# Notes: pitch and break cost from three row lengths

**Gate.** My nine-input gate has three levels of series and parallel composition:

$$Y=\overline{x_1+x_2(x_3+x_4+x_5)x_6+x_7x_8x_9}.$$

Each input drives one NMOS and one PMOS transistor. The PMOS network is the dual: series and parallel are exchanged. Both gates of an input share one column, so a diffusion break in either row widens both rows.

**Data.** The row lengths below are made for this exercise and rounded to tens of nanometres. The wiring is the same in all three layouts. Bars mark the breaks, which I justify below.

| Layout | Input order | Breaks | Length (nm) |
|---|---|---:|---:|
| A | 1 2 3 4 5 6 7 8 9 | 0 | 4510 |
| B | 1 2 3 4 5 6 \| 8 7 \| 9 | 2 | 5180 |
| C | 1 2 \| 4 3 \| 5 6 \| 8 7 \| 9 | 4 | 5870 |

I take the reading errors as independent, with zero mean and standard deviation $\sigma=$ 10 nm, rounding included.

**Task.** Each column occupies a pitch $p$, and each break adds a length $d$. With $b$ breaks,

$$L_b=9p+bd.$$

I want $p$, $d$ and $\rho=d/p$, with their errors.

## Why A has no break

Transistors are edges and diffusion nodes are vertices. A row is unbroken if its gate order traces a walk using every edge once, an Euler path. Both rows must do this with one input order.

**Theorem.** If every series and parallel composition has an odd number of branches, such a common order exists after reordering of series parts.

I prove a stronger claim by induction: the inputs, read branch by branch, give an Euler path from terminal to terminal in both networks.

- One transistor satisfies the claim.
- Take $k$ branches, $k$ odd, that satisfy it. Where they are in series, I join their paths end to end.
- Where they are in parallel, I traverse them alternately forward and backward. To keep a branch's input order on a backward pass, I exchange its terminals by reversing its series parts at every level. Its conduction function is unchanged.
- Since $k$ is odd, the last pass ends at the far terminal. Both networks have used the same order, which completes the induction.

In my gate all four compositions have three branches. With ground $0$, supply $V$ and suitable internal nodes, order A gives

$$\text{NMOS: }0\to Y\to u\to v\to u\to v\to0\to r\to s\to Y,$$
$$\text{PMOS: }V\to a\to b\to m\to n\to a\to b\to Y\to b\to Y.$$

The $i$-th arrow is transistor $i$ in each row, so $b=0$.

## Counting the other breaks

I keep this wiring. In the NMOS network, 6 and 8 share no node, nor do 7 and 9. This forces the two breaks in B. In the PMOS network, 2 and 4 share no node, nor do 3 and 5. This forces two more in C.

The remaining blocks are walks in both rows:

| Block | NMOS | PMOS |
|---|---|---|
| 8 7 | $s\to r\to0$ | $b\to Y\to b$ |
| 4 3 | $u\to v\to u$ | $n\to m\to b$ |
| 5 6 | $u\to v\to0$ | $n\to a\to b$ |

The opening blocks are initial parts of the walks in A, and 9 stands alone. The counts are therefore 2 and 4. Orders B and C also read the gate branch by branch, so by the theorem rewiring the series parts would remove their breaks.

## Inference

I minimise

$$S=(9p-L_A)^2+(9p+2d-L_B)^2+(9p+4d-L_C)^2.$$

Setting both derivatives to zero gives

$$243p+54d=9(L_A+L_B+L_C),\qquad 54p+20d=2L_B+4L_C,$$

and hence

$$p=\frac{5L_A+2L_B-L_C}{54},\qquad d=\frac{L_C-L_A}{4}.$$

## Errors

Squaring and adding the coefficients of the independent readings gives

$$\sigma_p=\frac{\sqrt{30}}{54}\sigma,\qquad \sigma_d=\frac{\sigma}{2\sqrt2},\qquad \operatorname{cov}(p,d)=-\frac{\sigma^2}{36}.$$

The covariance is negative: $L_A$ and $L_C$ each enter $p$ and $d$ with opposite signs. To first order in the errors,

$$\sigma_\rho^2=\frac{\sigma_p^2\rho^2+\sigma_d^2-2\rho\operatorname{cov}(p,d)}{p^2}
=\frac{\sigma^2}{p^2}\left(\frac18+\frac{\rho}{18}+\frac{5\rho^2}{486}\right).$$

A common offset $\delta$ in all readings is a separate error. It shifts $p$ by $\delta/9$ and leaves $d$ unchanged.

**Consistency.** The model predicts $L_A-2L_B+L_C=0$. The readings give 20 nm, within the standard deviation $\sqrt6\,\sigma=$ 24.5 nm of this combination.

The three readings lie close to one straight line, which starts at $9p$ without breaks and rises by $d$ with each break. Plotted are the row lengths of A, B and C against the number of breaks, together with the least-squares line $L_b=9p+bd$; the nine columns and the wiring are the same throughout.

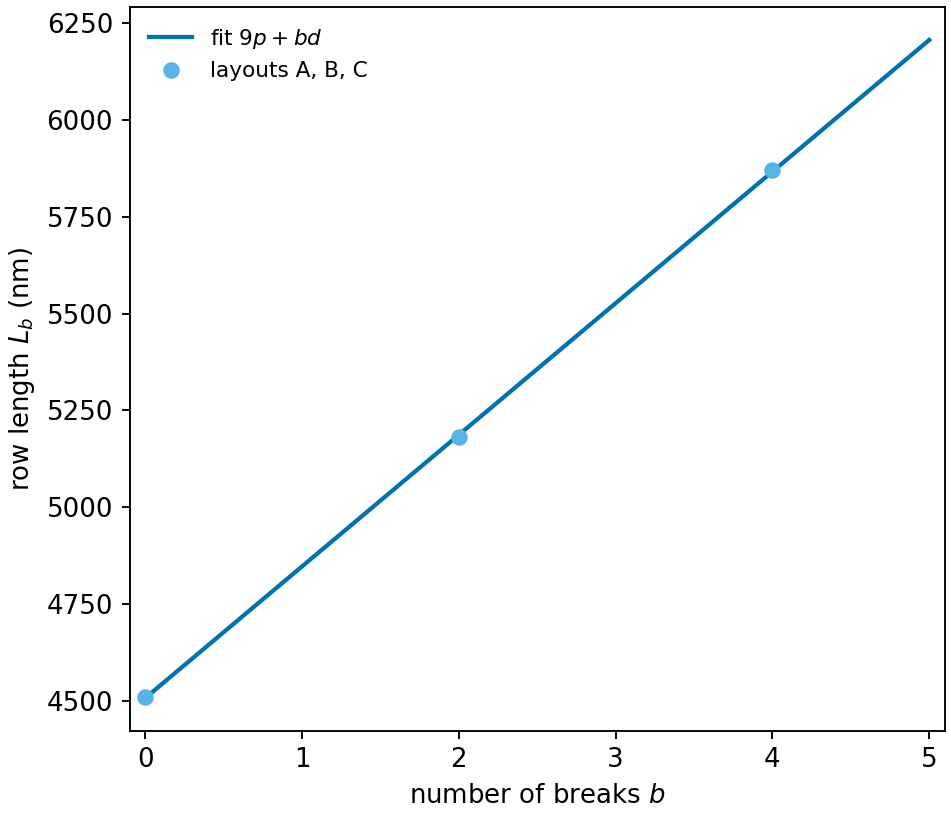

**Result.**

- $p=$ 500.7 ± 1.0 nm
- $d=$ 340.0 ± 3.5 nm
- $\rho=$ 0.679 ± 0.008